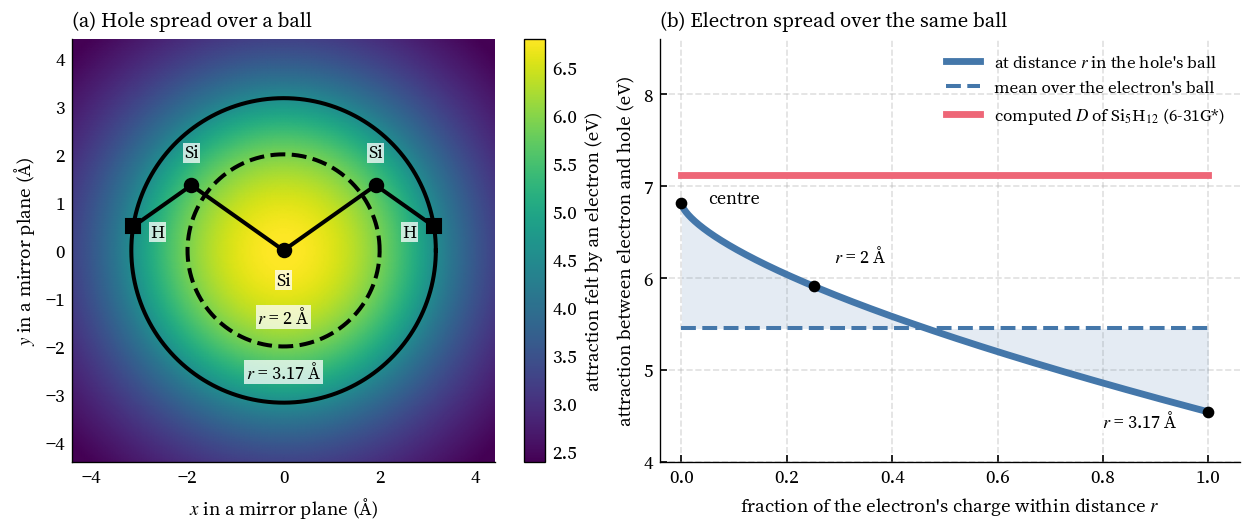

**Problem.** When neopentasilane, Si₅H₁₂, is excited, an electron leaves behind a positive "hole". Model each as one elementary charge spread evenly over a ball that reaches the outermost hydrogens. Find their attraction energy, then decide whether rearranging the electron alone could raise it to the red line. Use $14.4\ \text{eV Å}$ for the attraction energy of two elementary charges multiplied by their distance.

**Step 1: Place the electron at a point.** The colours in panel (a) show the attraction to the hole's ball. On the solid circle, the ball acts as if all its charge were at the centre:

$$\frac{14.4}{3.17}=4.5\ \text{eV}.$$

This is the right-hand dot in panel (b). Further in, the attraction grows, up to the dot marked "centre".

**Step 2: Ask how much charge sits where.** The dashed circle encloses much of the bright region, but the electron fills a volume, not a disc. Its share inside 2 Å is

$$\left(\frac{2}{3.17}\right)^3=0.25.$$

Find this share on the horizontal axis of (b), below the middle dot. Three quarters of the electron lies farther out, where the attraction is weaker.

**Step 3: Average over the electron.** Equal widths in (b) represent equal amounts of charge, so the mean attraction is the mean height of the blue curve. Divide the electron into five equal shares and read the curve at the middle of each, at 0.1, 0.3, 0.5, 0.7 and 0.9:

$$\frac{6.3+5.8+5.4+5.0+4.7}{5}=5.4\ \text{eV}.$$

The dashed line confirms this. The shaded areas on either side of the crossing are equal: what the inner charge gains above the mean, the outer charge loses below it.

**Step 4: Test the red line.** This is the attraction in the molecule's lowest singlet excited state, calculated with fixed nuclei from Hartree–Fock orbitals and single excitations; its exact height depends on the basis set, 6-31G*.

Keep the hole's ball fixed and gather the electron wherever you like. Each piece of its charge, inside the ball or outside, feels at most the attraction at the centre, where panel (a) is brightest. The average over all the pieces therefore cannot exceed the "centre" dot in (b). Compare that dot with the red line: even an electron squeezed entirely into the centre would fall short.

**Answer.** The model gives about 5.4 eV, and rearranging the electron alone cannot close the gap. Either the hole must have a different shape, or the two particles must *correlate* their positions, being found close together more often than two independent clouds would be.

The figure cannot separate these causes, but the calculation can. Using the molecule's actual electron and hole clouds, still treated as independent, gives about 6.3 eV. The remaining 0.8 eV comes from correlation. So about half of the model's shortfall lies in the shapes of the clouds, and half in something no pair of separate cloud pictures can show: where the electron is *when* the hole is in a particular place.